\section*{Shrinking-core saturation time of a porous agglomerate}

In one half-cycle of atomic layer deposition (ALD) a precursor reacts with the sites on a surface until they are used up. In a porous agglomerate these sites lie on internal walls, and the precursor has to reach them by diffusion through the pores. We derive the dose time needed to coat a given fraction of a spherical agglomerate, and the saturation time at which the coating reaches its centre.

\subsection*{Conventions and premises}

The agglomerate is a sphere of radius $R$. The distance from its centre is $r$, and the time $t$ is counted from the start of the dose. Amounts are counted in molecules, and ``total volume'' means solid plus pores.

The porosity $\varepsilon$ is the pore volume per total volume, and $s$ is the internal wall area per total volume. The uptake density $q$ is the number of precursor molecules that a unit of wall area consumes on its way to saturation. The product $qs$ is therefore the capacity of the material, in molecules per total volume. The coverage $\theta(r,t)$ is the fraction of this capacity that has been used. The concentration $c(r,t)$ is the number of gaseous precursor molecules per pore volume.

\begin{enumerate}
\item \emph{Medium.} The agglomerate is uniform and isotropic, and all its pores connect to the outside. The pores are small compared with the distances over which $c$ varies, so that $c$ and $\theta$ are continuum fields. The layer deposited during the dose leaves the pore geometry unchanged.

\item \emph{Transport.} The precursor is an ideal gas at a uniform, constant temperature $T$. There is no bulk flow, and by-products neither react nor hinder the precursor. The outward flux per unit of total cross-section obeys Fick's law,
\begin{equation}
j=-D_{\mathrm{eff}}\,\frac{\partial c}{\partial r},
\label{eq:fick}
\end{equation}
with a constant effective diffusivity $D_{\mathrm{eff}}$. With this convention the porosity factor is contained in $D_{\mathrm{eff}}$.

\item \emph{Reaction.} Molecules of mass $m$ and mean speed $\bar v=\sqrt{8k_BT/(\pi m)}$ strike the walls at the kinetic-theory rate $c\bar v/4$ per unit area. A molecule reacts irreversibly with probability $\beta(1-\theta)$, where $\beta$ is the sticking probability on a fresh wall, and otherwise leaves the wall without delay. No other process consumes precursor.

\item \emph{Dose.} At $t=0$ the pores hold no precursor and $\theta=0$. For $t>0$ the concentration at $r=R$ is held at $c_0=p/(k_BT)$, where $p$ is the precursor partial pressure at the outer surface of the agglomerate.
\end{enumerate}

\subsection*{The balance of precursor molecules}

A molecule that has entered the agglomerate is either in the pore gas or has reacted at a wall. The number of both kinds together, per total volume, is
\begin{equation}
n=\varepsilon c+qs\,\theta .
\label{eq:n}
\end{equation}
A thin shell between $r$ and $r+dr$ holds $4\pi r^2n\,dr$ molecules. This number changes by the difference between the flows $4\pi r^2j$ through its two faces. With Eq.~\eqref{eq:fick}, division by $4\pi r^2dr$ gives
\begin{equation}
\frac{\partial n}{\partial t}=\frac{D_{\mathrm{eff}}}{r^2}\,\frac{\partial}{\partial r}\left(r^2\frac{\partial c}{\partial r}\right).
\label{eq:balance}
\end{equation}
There is no source at the centre, so the flow vanishes at $r=0$. By premise 3 the coverage grows according to
\begin{equation}
q\,\frac{\partial\theta}{\partial t}=k\,c\,(1-\theta),\qquad k=\frac{\beta\bar v}{4},
\label{eq:kinetics}
\end{equation}
where the rate constant $k$ has the dimension of a velocity.

Both equations can be integrated in time once we introduce the local exposure
\begin{equation}
\Phi(r,t)=\int_0^t c(r,t')\,dt',\qquad \Phi(R,t)=c_0t .
\label{eq:exposure}
\end{equation}
Dividing Eq.~\eqref{eq:kinetics} by $q(1-\theta)$ and integrating from $\theta=0$ gives $-\ln(1-\theta)=k\Phi/q$, or
\begin{equation}
\theta=1-\exp\left(-\frac{k\Phi}{q}\right).
\label{eq:theta}
\end{equation}
Since $n=0$ at the start, the time integral of Eq.~\eqref{eq:balance} is
\begin{equation}
\frac{D_{\mathrm{eff}}}{r^2}\,\frac{\partial}{\partial r}\left(r^2\frac{\partial\Phi}{\partial r}\right)=n .
\label{eq:poisson}
\end{equation}

We also need the range of $n$. Inserting Eqs.~\eqref{eq:n} and \eqref{eq:kinetics} into Eq.~\eqref{eq:balance} gives
\begin{equation}
\varepsilon\,\frac{\partial c}{\partial t}=\frac{D_{\mathrm{eff}}}{r^2}\,\frac{\partial}{\partial r}\left(r^2\frac{\partial c}{\partial r}\right)-sk(1-\theta)\,c .
\label{eq:gas}
\end{equation}
By Eq.~\eqref{eq:theta} the loss coefficient $sk(1-\theta)$ is positive. The maximum principle for a diffusion equation with such a loss term, applied to the initial and boundary values of premise 4, gives $0\le c\le c_0$. Then $\Phi\ge0$ and $0\le\theta<1$, and consequently
\begin{equation}
0\le n\le qs+\varepsilon c_0 .
\label{eq:range}
\end{equation}

\subsection*{Two dimensionless numbers}

We define a reaction time $t_r$ and a transport time $t_s$ by
\begin{equation}
t_r=\frac{q}{kc_0},\qquad t_s=\frac{qsR^2}{6D_{\mathrm{eff}}\,c_0}.
\label{eq:times}
\end{equation}
At the outer surface, Eq.~\eqref{eq:theta} reads $\theta=1-e^{-t/t_r}$, so $t_r$ is the time constant of a wall that sees the full concentration. The factor 6 in $t_s$ is for now a convention; the solution below shows that it makes $t_s$ the saturation time.

With the scaled radius $x=r/R$ and the scaled exposure $u=\Phi/(c_0t_s)$, Eqs.~\eqref{eq:poisson} and \eqref{eq:theta} become
\begin{equation}
\frac{1}{x^2}\,\frac{\partial}{\partial x}\left(x^2\frac{\partial u}{\partial x}\right)=6\left(\theta+\delta\,\frac{c}{c_0}\right),\qquad \theta=1-e^{-\Lambda u},
\label{eq:scaled}
\end{equation}
with $u=t/t_s$ at $x=1$. Two numbers remain:
\begin{equation}
\delta=\frac{\varepsilon c_0}{qs},\qquad \Lambda=\frac{t_s}{t_r}=\frac{skR^2}{6D_{\mathrm{eff}}}.
\label{eq:groups}
\end{equation}
The storage ratio $\delta$ compares the molecules that the pores can hold as gas with the molecules that the walls can consume. The number $\Lambda$ compares the transport time with the reaction time.

The number $\Lambda$ also compares two lengths. In fresh material, where $\theta=0$, the steady form of Eq.~\eqref{eq:gas} has the solution $c\propto\sinh(r/\lambda)/r$, which is regular at the centre, with
\begin{equation}
\lambda=\sqrt{\frac{D_{\mathrm{eff}}}{sk}},\qquad \Lambda=\frac{R^2}{6\lambda^2}.
\label{eq:lambda}
\end{equation}
For $r\gg\lambda$ this concentration decays exponentially towards the centre, so $\lambda$ is the depth to which precursor penetrates fresh material. A large $\Lambda$ means that this depth is small compared with the radius. Premise 1 requires that $\lambda$ still be large compared with the pores.

\subsection*{The shrinking core}

The shrinking-core model adds two premises to the first four.

\begin{enumerate}
\setcounter{enumi}{4}
\item \emph{Sharp front.} The uptake is limited by diffusion: we take the limit $\Lambda\to\infty$.
\item \emph{Quasi-steady gas.} The gas stored in the pores is dropped from the balance: we take the limit $\delta\to0$.
\end{enumerate}

To see what premise 5 does, multiply Eq.~\eqref{eq:poisson} by $r^2$ and integrate from the centre:
\begin{equation}
D_{\mathrm{eff}}\,r^2\,\frac{\partial\Phi}{\partial r}=\int_0^r n(r',t)\,r'^2\,dr'\ge0 .
\label{eq:monotone}
\end{equation}
The exposure thus cannot increase towards the centre. The region in which $u$ stays positive as $\Lambda\to\infty$ is therefore an outer shell, $r_c<r\le R$, and there $\theta=1-e^{-\Lambda u}$ tends to 1. In the remaining core, $r<r_c$, the exposure $u$ is zero. The left side of Eq.~\eqref{eq:scaled} then vanishes, and so do the two non-negative terms on its right side. The core has $\theta=0$ and $c=0$.

The agglomerate now consists of a saturated shell around an untouched core, separated by a front at $r=r_c(t)$. A jump of $c$ at the front would drive an infinite flux according to Eq.~\eqref{eq:fick}. The concentration is therefore continuous, and the boundary conditions for the shell are
\begin{equation}
c(r_c,t)=0,\qquad c(R,t)=c_0 .
\label{eq:bc}
\end{equation}

\subsection*{Flow through the saturated shell}

In the shell $\theta$ is constant, and premise 6 removes the term $\varepsilon c$ from $n$. The left side of Eq.~\eqref{eq:balance} is then zero, so $r^2\,\partial c/\partial r$ is independent of $r$. A second integration gives $c=A-B/r$, with $A$ and $B$ independent of $r$. The condition at the front requires $A=B/r_c$, and the condition at the outer surface requires $B(1/r_c-1/R)=c_0$. Hence
\begin{equation}
c(r,t)=c_0\,\frac{1/r_c-1/r}{1/r_c-1/R},\qquad r_c\le r\le R .
\label{eq:profile}
\end{equation}
Time enters this profile through the position of the front.

The net number of molecules that cross a sphere of radius $r$ inwards per unit time is
\begin{equation}
J=4\pi r^2D_{\mathrm{eff}}\,\frac{\partial c}{\partial r}=4\pi D_{\mathrm{eff}}\,c_0\,\frac{R\,r_c}{R-r_c}.
\label{eq:flow}
\end{equation}
It is the same at every radius in the shell, so the whole net inflow is delivered to the front. As the core shrinks, the path $R-r_c$ lengthens and the front loses area, and $J$ falls towards zero.

\subsection*{Motion of the front}

In a time $dt$ the front moves by $dr_c<0$ and sweeps the volume $-4\pi r_c^2\,dr_c$. Saturating this volume takes $qs$ molecules per unit volume, and the flow supplies $J\,dt$ molecules. Equating demand and supply gives
\begin{equation}
-4\pi r_c^2\,qs\,\frac{dr_c}{dt}=4\pi D_{\mathrm{eff}}\,c_0\,\frac{R\,r_c}{R-r_c}.
\label{eq:front}
\end{equation}
We separate the variables by multiplying by $(R-r_c)\,dt/(4\pi qsR\,r_c)$:
\begin{equation}
-r_c\left(1-\frac{r_c}{R}\right)dr_c=\frac{D_{\mathrm{eff}}\,c_0}{qs}\,dt .
\label{eq:separated}
\end{equation}
The front starts at $r_c=R$ at $t=0$. In terms of the scaled core radius $\xi=r_c/R$, the left side integrates to
\begin{equation}
\int_{r_c}^{R}r\left(1-\frac rR\right)dr=\frac{R^2-r_c^2}{2}-\frac{R^3-r_c^3}{3R}=\frac{R^2}{6}\,g(\xi),
\label{eq:integral}
\end{equation}
where
\begin{equation}
g(\xi)=1-3\xi^2+2\xi^3=(1-\xi)^2(1+2\xi).
\label{eq:g}
\end{equation}
The right side integrates to $D_{\mathrm{eff}}c_0t/(qs)$, which equals $(R^2/6)\,t/t_s$ by Eq.~\eqref{eq:times}. Therefore
\begin{equation}
\frac{t}{t_s}=g(\xi).
\label{eq:tofxi}
\end{equation}
The derivative $g'(\xi)=-6\xi(1-\xi)$ is negative for $0<\xi<1$, so each time between $0$ and $t_s$ corresponds to one position of the front. Since $g(0)=1$, the core disappears at $t=t_s$.

The coated volume fraction is the volume of the shell divided by that of the sphere, $X=1-\xi^3$. Because $s$ and $q$ are uniform, $X$ is also the coated fraction of the internal area and the fraction of the final uptake. Substituting $\xi^2=(1-X)^{2/3}$ and $\xi^3=1-X$ into Eq.~\eqref{eq:tofxi} gives the result, valid under premises 1 to 6 for $0\le t\le t_s$:
\begin{equation}
\boxed{\;\frac{t}{t_s}=1-3(1-X)^{2/3}+2(1-X),\qquad t_s=\frac{qsR^2}{6D_{\mathrm{eff}}\,c_0}\;}
\label{eq:result}
\end{equation}
For $t>t_s$ the agglomerate stays saturated, with $X=1$.

\subsection*{Consequences for the dose}

The saturation time is proportional to the capacity $qs$ and to the square of the radius: doubling $R$ at fixed pore structure takes four times the dose time. The sticking probability has dropped out, because it enters through $\Lambda$, which premise 5 has sent to infinity. Since $c_0=p/(k_BT)$, Eq.~\eqref{eq:result} contains pressure and time as the product $pt$, so doubling the pressure halves the time to any given $X$.

To find the coated fraction for a given dose time, we invert Eq.~\eqref{eq:tofxi}. With $\xi=\tfrac12+y$ it becomes $1-2t/t_s=3y-4y^3$. Setting $y=\sin\psi$ turns the right side into $\sin3\psi$. Since $|y|\le\tfrac12$, we can take $|3\psi|\le\pi/2$, which is the principal range of the arcsine. Thus
\begin{equation}
\xi=\frac12+\sin\left[\frac13\arcsin\left(1-\frac{2t}{t_s}\right)\right],\qquad X=1-\xi^3 .
\label{eq:inverse}
\end{equation}
At $t=t_s/2$ this gives $\xi=\tfrac12$ and $X=\tfrac78$. The first half of the saturation time coats seven eighths of the agglomerate, and the second half coats the remaining eighth.

Early in the dose $\xi$ is close to 1. To leading order in $1-\xi$ we then have $g=3(1-\xi)^2$ and $X=3(1-\xi)$, so that
\begin{equation}
X\simeq\sqrt{\frac{3t}{t_s}},\qquad R-r_c\simeq\sqrt{\frac{2D_{\mathrm{eff}}\,c_0\,t}{qs}} .
\label{eq:early}
\end{equation}
The coated depth grows as the square root of time and is, to this order, independent of the radius. Late in the dose $\xi$ is small, $1-g=3\xi^2$ to leading order, and
\begin{equation}
1-X\simeq\left[\frac13\left(1-\frac{t}{t_s}\right)\right]^{3/2}.
\label{eq:late}
\end{equation}
The uptake curve therefore reaches saturation with zero slope: it flattens while an uncoated core is still present.

The inversion in Eq.~\eqref{eq:inverse} gives the coated fraction $X$ and the core radius $\xi$ plotted here against $t/t_s$, as curves that hold for every agglomerate under premises 1 to 6. The coated fraction rises steeply at first, reaches $\tfrac78$ at $t=t_s/2$ and then approaches the late-dose form of Eq.~\eqref{eq:late}. The core radius falls fastest at the very start and at the very end of the dose: at $t/t_s=0.881$, where $X$ is already $0.99$, the core still has $22$ percent of the radius of the agglomerate.

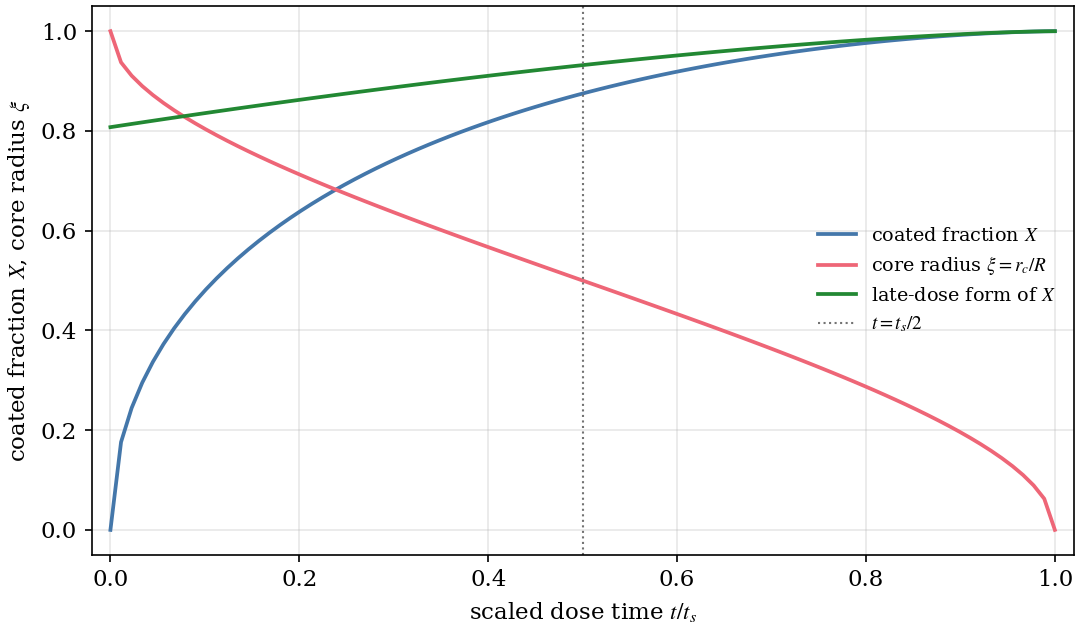

\subsection*{Bounds for gas storage and finite sticking}

Equation~\eqref{eq:monotone} rests on premises 1 to 4, so it can be used to relax premises 5 and 6. Dividing it by $D_{\mathrm{eff}}r^2$ and integrating from $r$ to $R$, where $\Phi=c_0t$, gives
\begin{equation}
\Phi(r,t)=c_0t-\frac{1}{D_{\mathrm{eff}}}\int_r^R\frac{dr'}{r'^2}\int_0^{r'}n(r'',t)\,r''^2\,dr'' .
\label{eq:double}
\end{equation}
For $r=0$ we exchange the order of integration. The integral of $1/r'^2$ from $r''$ to $R$ is $1/r''-1/R$, and after renaming the remaining variable we have
\begin{equation}
\Phi(0,t)=c_0t-\frac{1}{D_{\mathrm{eff}}}\int_0^R n(r,t)\,r\left(1-\frac rR\right)dr .
\label{eq:centre}
\end{equation}

First keep the sharp front but allow $\delta>0$. As long as a core exists, $\Phi(0,t)=0$ and $n=0$ in the core. In the shell $\theta=1$, so $n$ lies between $qs$ and $(1+\delta)qs$. Inserting these two values into Eq.~\eqref{eq:centre} and using Eq.~\eqref{eq:integral} gives
\begin{equation}
g(\xi)\le\frac{t}{t_s}\le(1+\delta)\,g(\xi).
\label{eq:storage}
\end{equation}
Gas storage thus lengthens the time to any coated fraction by a relative amount of at most $\delta$. For $\delta=0$ the two bounds coincide, and we recover Eq.~\eqref{eq:tofxi} without using the concentration profile.

Now let $\Lambda$ be finite as well. By Eq.~\eqref{eq:range}, $n\le(1+\delta)qs$ everywhere. For a constant $n$ the double integral in Eq.~\eqref{eq:double} equals $n(R^2-r^2)/6$, which is largest at the centre. At every radius, therefore,
\begin{equation}
\Phi(r,t)\ge c_0t-\frac{(1+\delta)\,qsR^2}{6D_{\mathrm{eff}}}=c_0\left[t-(1+\delta)\,t_s\right].
\label{eq:lower}
\end{equation}
By Eq.~\eqref{eq:theta}, a target coverage $\theta_*<1$ is reached where the exposure is at least $c_0t_r\ln[1/(1-\theta_*)]$. Equation~\eqref{eq:lower} guarantees this exposure throughout the agglomerate once the dose has lasted
\begin{equation}
t_*=(1+\delta)\,t_s+t_r\ln\frac{1}{1-\theta_*}=t_s\left(1+\delta+\frac1\Lambda\ln\frac{1}{1-\theta_*}\right).
\label{eq:sufficient}
\end{equation}
This sufficient dose time holds under premises 1 to 4 for any $\delta$ and $\Lambda$. It is the shrinking-core time, plus an allowance for filling the pores with gas, plus the time that a freely exposed wall needs to reach $\theta_*$. At fixed $\theta_*$ it tends to $t_s$ in the limits of premises 5 and 6.

\subsection*{A model of the pore space}

To evaluate $t_s$ we need $s$ and $D_{\mathrm{eff}}$. We take the agglomerate to consist of non-porous primary spheres of diameter $d_p$ that touch at points. Each has an area-to-volume ratio of $6/d_p$, and together they fill the fraction $1-\varepsilon$ of the total volume. We represent the pores by long cylinders of diameter $d_h$ with the same ratio of pore volume to wall area, so that $d_h/4=\varepsilon/s$. Hence
\begin{equation}
s=\frac{6(1-\varepsilon)}{d_p},\qquad d_h=\frac{4\varepsilon}{s}.
\label{eq:geometry}
\end{equation}

We further take the walls to re-emit molecules diffusely, and the mean free path in the gas to be large compared with $d_h$. Under these conditions Knudsen's diffusivity for a long cylinder is $d_h\bar v/3$. The pores make up the fraction $\varepsilon$ of a cross-section, and we describe their winding by a tortuosity factor $\kappa$, defined through
\begin{equation}
D_{\mathrm{eff}}=\frac{\varepsilon}{\kappa}\,\frac{d_h\bar v}{3}.
\label{eq:knudsen}
\end{equation}
For a pure gas of hard spheres of diameter $\sigma$, the mean free path to be compared with $d_h$ is
\begin{equation}
\ell=\frac{k_BT}{\sqrt2\,\pi\sigma^2p}.
\label{eq:mfp}
\end{equation}

Substituting Eq.~\eqref{eq:knudsen} and $s=4\varepsilon/d_h$ into $t_s$ cancels the explicit porosity and leaves $t_s=2\kappa qR^2/(c_0\bar v\,d_h^2)$. With $c_0\bar v/4=p/\sqrt{2\pi mk_BT}$ and $\Lambda=t_s/t_r$, this becomes
\begin{equation}
p\,t_s=\frac{\kappa}{2}\,q\sqrt{2\pi mk_BT}\left(\frac{R}{d_h}\right)^2,\qquad \Lambda=\frac{\kappa\beta}{2}\left(\frac{R}{d_h}\right)^2 .
\label{eq:aspect}
\end{equation}
The ratio $R/d_h$ is the aspect ratio of the agglomerate. Both the saturating product of pressure and time and the number $\Lambda$ grow as its square.

\subsection*{Illustration: trimethylaluminium in a silica agglomerate}

Consider a silica agglomerate of diameter $100~\mu\mathrm{m}$, so that $R=50~\mu\mathrm{m}$. It is dosed with pure trimethylaluminium at $T=450$~K and $p=100$~Pa. We treat the gas as monomeric $\mathrm{Al(CH_3)_3}$ with $m=72.09$~amu.

For the solid we assume a primary diameter $d_p=20$~nm, a porosity $\varepsilon=0.75$ and a tortuosity factor $\kappa=3$. For the precursor we assume an uptake density $q=3~\mathrm{nm^{-2}}$, a sticking probability $\beta=0.001$ and a collision diameter $\sigma=0.6$~nm. These six values are assumed parameters of a model system, and the results that follow are those of the model.

Equation~\eqref{eq:geometry} gives $s=75~\mu\mathrm{m}^{-1}$ and $d_h=40$~nm. The mean free path from Eq.~\eqref{eq:mfp} is $\ell=38.8~\mu\mathrm{m}$, more than a hundred pore diameters, as Eq.~\eqref{eq:knudsen} requires. With $\bar v=364$~m/s we obtain $D_{\mathrm{eff}}=0.0121~\mathrm{cm^2/s}$.

The capacity is $qs=2.25 \times 10^{20}~\mathrm{cm^{-3}}$, and the concentration at the outer surface is $c_0=1.61 \times 10^{16}~\mathrm{cm^{-3}}$. The storage ratio is thus $\delta=5.37 \times 10^{-5}$. The penetration depth is $\lambda=422$~nm, which is $10.5$ pore diameters and $0.84$ percent of the radius. It corresponds to $\Lambda=2340$. We thus have $d_h\ll\lambda\ll R$ and $\delta\ll1$, the ordering that premises 1, 5 and 6 call for.

Equation~\eqref{eq:result} gives the saturation time
\begin{equation}
t_s=\frac{qsR^2}{6D_{\mathrm{eff}}\,c_0}=4.81~\mathrm{s},
\end{equation}
or $p\,t_s=481$~Pa\,s. In this time the agglomerate consumes $\tfrac43\pi R^3qs=1.18 \times 10^{14}$ molecules. The same equation gives the intermediate stages:

\begin{center}
\begin{tabular}{cccc}
\hline
$X$ & $r_c$ ($\mu$m) & $t/t_s$ & $t$ (s)\\
\hline
$0.5$ & $39.7$ & $0.110$ & $0.529$\\
$0.9$ & $23.2$ & $0.554$ & $2.66$\\
$0.99$ & $10.8$ & $0.881$ & $4.23$\\
$1$ & $0$ & $1$ & $4.81$\\
\hline
\end{tabular}
\end{center}

At $X=0.99$ an uncoated core of diameter $21.5~\mu\mathrm{m}$ remains, and coating it takes the last $11.9$ percent of the saturation time.

A freely exposed wall has the time constant $t_r=2.05$~ms. With finite sticking and gas storage both included, Eq.~\eqref{eq:sufficient} guarantees a coverage of at least $\theta_*=0.999$ at every point of the model agglomerate after $t_*=4.82$~s. This sufficient dose time exceeds the shrinking-core saturation time by $0.30$ percent.